\section*{Solution key: a non-ellipsoidal pocket at an off-centre extremum}

\textbf{Task.} Derive the two-band dispersion of a pocket whose far-band terms are kept along its heavy axis 2. Find the central section normal to that axis, the length along it, and the change of the anisotropy with Fermi energy. Evaluate the length for a model pocket of pure bismuth.

\subsection*{(a) Premises and conventions}

The crystal is non-magnetic and has inversion symmetry $I$. Both band edges lie at $\mathbf k_0$, where $-\mathbf k_0$ equals $\mathbf k_0$ up to a reciprocal lattice vector, so the states there have definite parity. The conduction doublet $a$ and the valence doublet $b$ have opposite parity. Energies are counted from the conduction edge, and the valence edge is at $-E_g$ with $E_g>0$. The momentum $\mathbf p=\hbar(\mathbf k-\mathbf k_0)$ is counted from the extremum, $m_0$ is the free-electron mass, and $\mathbf v$ is the velocity operator, spin-orbit part included. In the basis of Bloch functions at $\mathbf k_0$ multiplied by $e^{i\mathbf p\cdot\mathbf r/\hbar}$,
\begin{equation}
H(\mathbf p)=H(0)+\mathbf p\cdot\mathbf v+\frac{p^2}{2m_0}.
\end{equation}

\subsection*{(b) The four-band matrix}

Let $K=IT$, with $T$ time reversal. $K$ is antiunitary and $K^2=-1$. Both $I$ and $T$ reverse $\mathbf v$, so $K$ commutes with $\mathbf p\cdot\mathbf v$. It also preserves parity. Choose the bases $(a,Ka)$ and $(b,Kb)$, and put $\alpha=\langle a|\mathbf p\cdot\mathbf v|b\rangle$ and $\beta=\langle a|\mathbf p\cdot\mathbf v|Kb\rangle$. The rule $\langle Kx|Ky\rangle=\langle x|y\rangle^*$ fixes the other two elements:
\begin{equation}
h=\begin{pmatrix}\alpha&\beta\\-\beta^*&\alpha^*\end{pmatrix},\qquad
hh^\dagger=\left(|\alpha|^2+|\beta|^2\right)\mathbf 1 .
\end{equation}
Since $\alpha$ and $\beta$ are linear in $\mathbf p$, the sum $|\alpha|^2+|\beta|^2$ is a real, non-negative quadratic form. In its principal axes it defines the masses $m_i$:
\begin{equation}
|\alpha|^2+|\beta|^2=E_g\sum_{i=1}^{3}\frac{p_i^2}{2m_i}.
\end{equation}
A zero coefficient is written as $1/m_i=0$. The coefficients for $i=1,3$ are taken as positive.

The far bands $l$ are eliminated by Löwdin's method to second order in $\mathbf p$.
\begin{itemize}
\item Between $a$ and $b$ they contribute nothing: $\mathbf v$ is odd, so a state $l$ of definite parity cannot couple to both doublets.
\item Within a doublet, $\mathbf p\cdot\mathbf v$ has no elements, by parity.
\item The second-order operator $X$ within a doublet is Hermitian and commutes with $K$. Hence $\langle a|X|Ka\rangle=-\langle Ka|X|a\rangle^*=-\langle a|X|Ka\rangle=0$, and the two diagonal elements are equal. The block is a number times $\mathbf 1$.
\end{itemize}
The model keeps the second-order terms, $p^2/2m_0$ included, along axis 2 alone:
\begin{equation}
\varepsilon_a=\frac{p_2^2}{2M_2},\qquad
\varepsilon_b=-E_g-\frac{p_2^2}{2M_2'},\qquad M_2,\,M_2'>0 .
\end{equation}

\subsection*{(c) The dispersion}

The matrix has diagonal blocks $\varepsilon_a\mathbf 1$, $\varepsilon_b\mathbf 1$ and off-diagonal blocks $h$, $h^\dagger$. Because the diagonal blocks are multiples of $\mathbf 1$,
\begin{equation}
\det(E-H)=\det\left[(E-\varepsilon_a)(E-\varepsilon_b)\mathbf 1-hh^\dagger\right]
=\left[(E-\varepsilon_a)(E-\varepsilon_b)-|\alpha|^2-|\beta|^2\right]^2 .
\end{equation}
Each level is therefore doubly degenerate and obeys
\begin{equation}
\left(E-\frac{p_2^2}{2M_2}\right)\left(E+E_g+\frac{p_2^2}{2M_2'}\right)
=E_g\left(\frac{p_1^2}{2m_1}+\frac{p_2^2}{2m_2}+\frac{p_3^2}{2m_3}\right).
\label{eq:mcclure}
\end{equation}
This is the McClure form. The Cohen form has $1/m_2=0$, so the $p_2^2$ term on the right is absent.

Multiplying out the left side and dividing by $E_g$ gives
\begin{equation}
E\left(1+\frac{E}{E_g}\right)=\sum_{i=1}^{3}\frac{p_i^2}{2m_i}
+\frac{p_2^2}{2M_2}\left[1+\frac{E}{E_g}\left(1-\frac{M_2}{M_2'}\right)\right]
+\frac{p_2^4}{4M_2M_2'E_g}.
\label{eq:expanded}
\end{equation}
The far-band terms thus add a quartic term and a $p_2^2$ term that depends on energy unless $M_2=M_2'$. Without them the Lax form remains, $E(1+E/E_g)=\sum_i p_i^2/2m_i$. To lowest order in $\mathbf p$, the band-edge mass along axis 2 is $(1/M_2+1/m_2)^{-1}$, which is $M_2$ in the Cohen form.

\subsection*{(d) Central section and length}

Set $E=E_F>0$ and $G=E_F(1+E_F/E_g)$. At $p_2=0$, equation~\eqref{eq:expanded} is the ellipse $p_1^2/2m_1+p_3^2/2m_3=G$, with semi-axes $P_1=\sqrt{2m_1G}$ and $P_3=\sqrt{2m_3G}$. Its area is
\begin{equation}
A_2=\pi P_1P_3=2\pi\sqrt{m_1m_3}\,E_F\left(1+\frac{E_F}{E_g}\right),
\end{equation}
which is the Lax value, since no far-band mass enters.

For the length, let $s=p_2^2/2M_2$, $r=M_2/M_2'$ and $\lambda=M_2/m_2$. Equation~\eqref{eq:mcclure} requires
\begin{equation}
f(s)=(E_F-s)(E_F+E_g+rs)-\lambda E_g s
=E_g\left(\frac{p_1^2}{2m_1}+\frac{p_3^2}{2m_3}\right)\ge 0 .
\end{equation}
The function $f$ is a concave quadratic with $f(0)>0$, so it has one positive root $s_m$, and the pocket occupies $0\le s\le s_m$. Writing $f=0$ as $rs^2+Bs-E_F(E_F+E_g)=0$ gives
\begin{equation}
s_m=\frac{2E_F(E_F+E_g)}{B+\sqrt{B^2+4rE_F(E_F+E_g)}},\qquad
B=E_F(1-r)+E_g(1+\lambda).
\label{eq:root}
\end{equation}
The half-length is $P_2=\sqrt{2M_2s_m}$. In the Cohen form $\lambda=0$, and the factor $E_F-s$ vanishes at the tip:
\begin{equation}
s_m=E_F,\qquad P_2=\sqrt{2M_2E_F}.
\label{eq:cohen}
\end{equation}
This length does not depend on $M_2'$. For $\lambda>0$ the root condition makes $E_F-s_m$ positive, so the pocket is shorter than for $\lambda=0$ at the same $M_2$. If $M_2$ and $M_2'$ tend to infinity at fixed ratio and fixed finite $m_2$, equation~\eqref{eq:root} gives $M_2s_m\to m_2G$, and the Lax half-length $\sqrt{2m_2G}$ returns.

\subsection*{(e) Anisotropy}

Define the anisotropy as $P_2/P_1$, with $P_1$ taken in the central section. In the Cohen form
\begin{equation}
\frac{P_2}{P_1}=\sqrt{\frac{M_2}{m_1(1+E_F/E_g)}},\qquad
\frac{d}{dE_F}\left(\frac{P_2}{P_1}\right)=-\frac{1}{2(E_F+E_g)}\,\frac{P_2}{P_1}<0 .
\end{equation}
The anisotropy falls as $E_F$ rises: $P_2^2$ grows as $E_F$, while $P_1^2$ grows as $E_F(1+E_F/E_g)$. In the Lax form both squares grow as $G$, and the ratio stays at $\sqrt{m_2/m_1}$.

In the McClure form $(P_2/P_1)^2=(M_2/m_1)\,s_m/G$. Dividing the quadratic for $s_m$ by $E_gs_m$ gives
\begin{equation}
\frac{G}{s_m}=1+\lambda+\frac{(1-r)E_F+rs_m}{E_g}.
\end{equation}
The root $s_m$ rises with $E_F$. Indeed $\partial f/\partial E_F=(E_F+E_g+rs_m)+(E_F-s_m)>0$ at the root, while $\partial f/\partial s<0$ there because $f$ is concave and positive at $s=0$. For $M_2\le M_2'$, that is $r\le1$, the right side therefore rises with $E_F$, and the anisotropy falls here too.

\subsection*{(f) Illustration: pocket length along the bisectrix in pure bismuth}

The model pocket obeys the premises above, and its axis 2 is laid along the bisectrix. All parameters are assumed: $E_g=15$ meV, $E_F=30$ meV, $m_1=0.0015\,m_0$, $m_3=0.002\,m_0$, $M_2=0.25\,m_0$ and $M_2'=0.3\,m_0$.

From equation~\eqref{eq:cohen}, the full Cohen length in wavevector is
\begin{equation}
L_2=\frac{2P_2}{\hbar}=\frac{2\sqrt{2M_2E_F}}{\hbar}=0.887\ \mathrm{nm}^{-1}.
\end{equation}
A Lax pocket with the same band-edge mass, $m_2=M_2$, has the length $2\sqrt{2M_2G}/\hbar=1.54\ \mathrm{nm}^{-1}$, longer by the factor $\sqrt{1+E_F/E_g}=1.73$. The central section is the same for both, $A_2/\hbar^2=0.0129\ \mathrm{nm}^{-2}$. The anisotropy is $7.45$ in the Cohen form and $12.9$ in the Lax form.

Restoring the linear coupling along axis 2 with an assumed $m_2=0.5\,m_0$, at unchanged $M_2$ and $M_2'$, equation~\eqref{eq:root} gives $s_m=27.0$ meV and the McClure length
\begin{equation}
L_2=\frac{2\sqrt{2M_2s_m}}{\hbar}=0.842\ \mathrm{nm}^{-1}.
\end{equation}

All three outlines meet at $p_1=\pm P_1$, but the Lax pocket reaches much farther along axis 2 than the Cohen pocket, and the McClure pocket is slightly shorter still. The curves show the half $p_2\ge0$ of the section $p_3=0$ at $E_g=15$ meV and $E_F=30$ meV. The Cohen and McClure forms have $M_2=0.25\,m_0$ and $M_2'=0.3\,m_0$, with $m_2=0.5\,m_0$ in the McClure form, while the Lax form has $m_2=0.25\,m_0$.

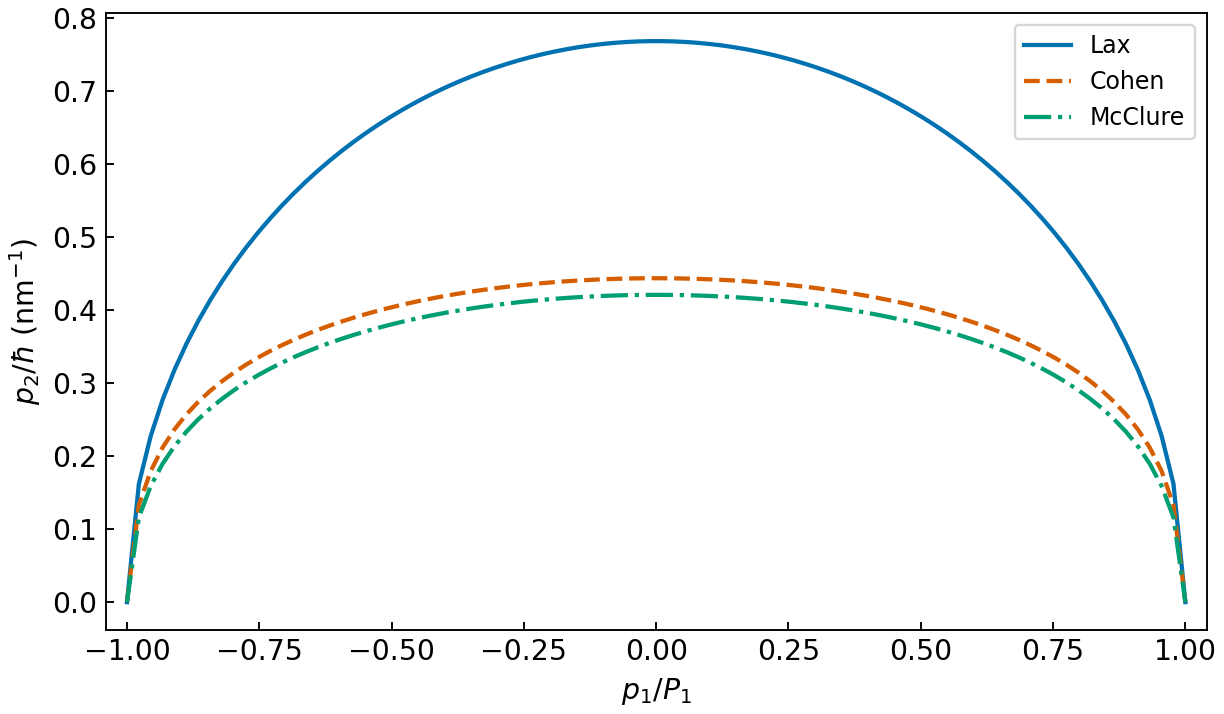

